Dear colleague,

The carrier density left by a short light pulse in your p-GaAs layer obeys a rate equation that can be solved in closed form. Below I derive the radiative lifetime, the full decay and its limits, and then put in numbers for your doping.

## Premises

1. The active region is uniform, and no carriers enter or leave it. Radiative band-to-band recombination is the one recombination channel, and photons emitted by the excess carriers escape without creating new pairs.
2. The carriers are nondegenerate and stay at a fixed temperature. Electrons and holes, with densities $n$ and $p$, recombine at the rate $Bnp$ per unit volume, with a constant coefficient $B$.
3. The pulse creates electrons and holes in pairs and none are trapped, so both densities rise by the same excess $\delta n$:
$$n=n_0+\delta n,\qquad p=p_0+\delta n .$$
Here $n_0$ and $p_0$ are the equilibrium densities, with $n_0p_0=n_i^2$.
4. The pulse is over at $t=0$ and leaves $\delta n(0)=\delta n_0>0$. The thermal generation rate keeps its equilibrium value.

## The net rate and the lifetime

In equilibrium, thermal generation balances recombination, so it equals $Bn_0p_0=Bn_i^2$. By premise 4 it keeps this value after the pulse. The net recombination rate is therefore

$$R=B\,(np-n_i^2). \tag{1}$$

Inserting the densities of premise 3 gives

$$np-n_i^2=n_0p_0+(n_0+p_0)\,\delta n+\delta n^2-n_i^2=(n_0+p_0)\,\delta n+\delta n^2 ,$$

because $n_0p_0$ cancels $n_i^2$. Hence

$$R=B\,\delta n\,(n_0+p_0+\delta n). \tag{2}$$

I define the radiative lifetime as the excess density divided by its net recombination rate:

$$\tau_{\rm rad}\equiv\frac{\delta n}{R}=\frac{1}{B\,(n_0+p_0+\delta n)} . \tag{3}$$

The lifetime depends on the momentary injection level. For $\delta n\ll n_0+p_0$ it tends to the constant

$$\tau_0=\frac{1}{B\,(n_0+p_0)} , \tag{4}$$

and for $\delta n\gg n_0+p_0$ it tends to $1/(B\,\delta n)$. As the excess density decays, the lifetime grows towards $\tau_0$.

## Solving the decay

After the pulse, the excess density changes through $R$ alone. With (2) and (4),

$$\frac{d\,\delta n}{dt}=-\frac{\delta n}{\tau_0}-B\,\delta n^2 . \tag{5}$$

This is a Bernoulli equation, which becomes linear for the reciprocal density $u=1/\delta n$. Since $du/dt=-(1/\delta n^2)\,d\,\delta n/dt$, equation (5) turns into

$$\frac{du}{dt}=\frac{u}{\tau_0}+B .$$

Multiplying by $e^{-t/\tau_0}$ and moving the term in $u$ to the left makes the left side a total derivative:

$$\frac{d}{dt}\left(u\,e^{-t/\tau_0}\right)=B\,e^{-t/\tau_0}.$$

Integration from $0$ to $t$, with $u(0)=1/\delta n_0$, yields

$$u\,e^{-t/\tau_0}=\frac{1}{\delta n_0}+B\tau_0\left(1-e^{-t/\tau_0}\right).$$

Taking the reciprocal and multiplying numerator and denominator by $\delta n_0$, we obtain

$$\boxed{\;\delta n(t)=\frac{\delta n_0\,e^{-t/\tau_0}}{1+B\,\delta n_0\,\tau_0\left(1-e^{-t/\tau_0}\right)}\;} \tag{6}$$

The denominator is at least 1 for $t\ge 0$, so $\delta n$ stays positive and the division by $\delta n$ was allowed.

The injection level enters through one dimensionless number,

$$s_0=B\,\delta n_0\,\tau_0=\frac{\delta n_0}{n_0+p_0}. \tag{7}$$

## Low injection

The denominator of (6) lies between $1$ and $1+s_0$. Therefore

$$\frac{\delta n_0\,e^{-t/\tau_0}}{1+s_0}\le\delta n(t)\le\delta n_0\,e^{-t/\tau_0}.$$

For $s_0\ll1$ the two bounds merge, and the decay is exponential with time constant $\tau_0$. The simple exponential overestimates the density by the relative amount

$$\frac{\delta n_0\,e^{-t/\tau_0}}{\delta n(t)}-1=s_0\left(1-e^{-t/\tau_0}\right), \tag{8}$$

which stays below $s_0$ at all times.

## High injection

Dropping the linear term in (5) leaves $d\,\delta n/dt=-B\,\delta n^2$, whose solution is the hyperbola

$$h(t)=\frac{\delta n_0}{1+B\,\delta n_0\,t}. \tag{9}$$

To see when it may replace (6), write $x=t/\tau_0$ and form the ratio

$$\frac{\delta n}{h}=\frac{e^{-x}(1+s_0x)}{1+s_0(1-e^{-x})}=\frac{1+s_0x}{e^{x}+s_0(e^{x}-1)} .$$

In the first form, $1-e^{-x}\le x$ shows that the ratio is at least $e^{-x}$. In the second form, $e^x\ge1$ and $e^x-1\ge x$ show that it is at most $1$. Thus

$$e^{-t/\tau_0}\le\frac{\delta n(t)}{h(t)}\le1 .$$

The hyperbola therefore requires $t\ll\tau_0$. High injection, $s_0\gg1$, makes much of the decay fall inside this window, because the density drops on the time scale $1/(B\,\delta n_0)=\tau_0/s_0$, which is then much shorter than $\tau_0$.

For $t\gg\tau_0$ the exponential in the denominator of (6) vanishes, and

$$\delta n(t)\to\frac{\delta n_0}{1+s_0}\,e^{-t/\tau_0}. \tag{10}$$

A strongly excited sample thus starts on the hyperbola and ends on an exponential with the low-injection time constant.

When does a strongly excited sample pass from the hyperbola to the exponential? The plot compares the full decay (6) with the limits (9) and (10) for a fixed $s_0$ = 20, with time in units of $\tau_0$ and density in units of $\delta n_0$. The change takes place around $t=\tau_0$, where the full curve runs between the two limits; it has followed the hyperbola through the steep initial drop and then approaches the straight line of the exponential from above.

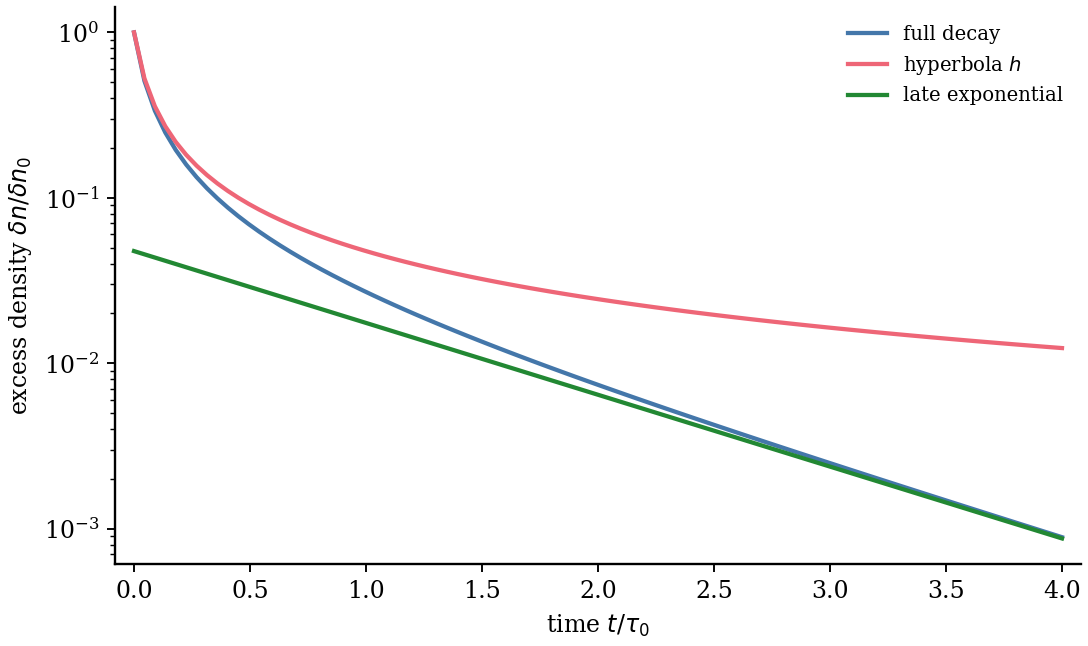

## What your detector records

Suppose that your signal is proportional to the emission rate after subtraction of the equilibrium background. It then follows $R$, not $\delta n$. Differentiating (2) gives

$$\frac{dR}{dt}=B\,(n_0+p_0+2\,\delta n)\,\frac{d\,\delta n}{dt}=-B\,(n_0+p_0+2\,\delta n)\,R ,$$

so the momentary time constant of the luminescence is

$$\tau_L\equiv-\frac{R}{dR/dt}=\frac{1}{B\,(n_0+p_0+2\,\delta n)} . \tag{11}$$

Comparison with (3) shows that $\tau_L$ and $\tau_{\rm rad}$ agree at low injection, while at high injection $\tau_L$ tends to half of $\tau_{\rm rad}$.

## Your layer under a weak pulse

Take an acceptor density $N_A$ of 10¹⁷ $\mathrm{cm^{-3}}$, fully ionised and without donors. For the model I assume $B$ = 2 × 10⁻¹⁰ $\mathrm{cm^3\,s^{-1}}$ and an intrinsic density $n_i$ = 2 × 10⁶ $\mathrm{cm^{-3}}$, so the times below belong to this model. Neutrality, $p_0=N_A+n_0$, together with $n_0p_0=n_i^2$ gives

$$p_0=\frac{N_A+\sqrt{N_A^2+4n_i^2}}{2},\qquad n_0=\frac{n_i^2}{p_0},\qquad n_0+p_0=\sqrt{N_A^2+4n_i^2}.$$

The equilibrium electron density is 4.00 × 10⁻⁵ $\mathrm{cm^{-3}}$. Let the pulse create $\delta n_0$ = 10¹⁵ $\mathrm{cm^{-3}}$. This exceeds $n_0$ by a factor of 2.50 × 10¹⁹, yet the pulse is weak in the sense that matters here, since (7) gives $s_0$ = 0.0100.

The characteristic times are:

| Quantity | Value (ns) |
|---|---|
| Low-injection lifetime $\tau_0$, from (4) | 50.00 |
| Lifetime $\tau_{\rm rad}$ just after the pulse, from (3) | 49.50 |
| Luminescence time constant $\tau_L$ just after the pulse, from (11) | 49.02 |

The time at which the excess density has fallen to $1/e$ of its initial value follows from (6). Setting $\delta n=\delta n_0/e$ and $E=e^{-t/\tau_0}$ gives $eE=1+s_0(1-E)$, hence $E=(1+s_0)/(e+s_0)$ and

$$t_{1/e}=\tau_0\ln\frac{e+s_0}{1+s_0}. \tag{12}$$

For your pulse this is 49.69 ns, slightly shorter than $\tau_0$.

At 100 ns after the pulse, (6) leaves an excess density of 1.342 × 10¹⁴ $\mathrm{cm^{-3}}$, while the simple exponential gives 1.353 × 10¹⁴ $\mathrm{cm^{-3}}$. The overestimate is 0.865 percent, below the bound $s_0$ of 1.00 percent. Within the model, a single exponential with time constant $\tau_0$ therefore describes the excess density after your pulse to within that bound at all times.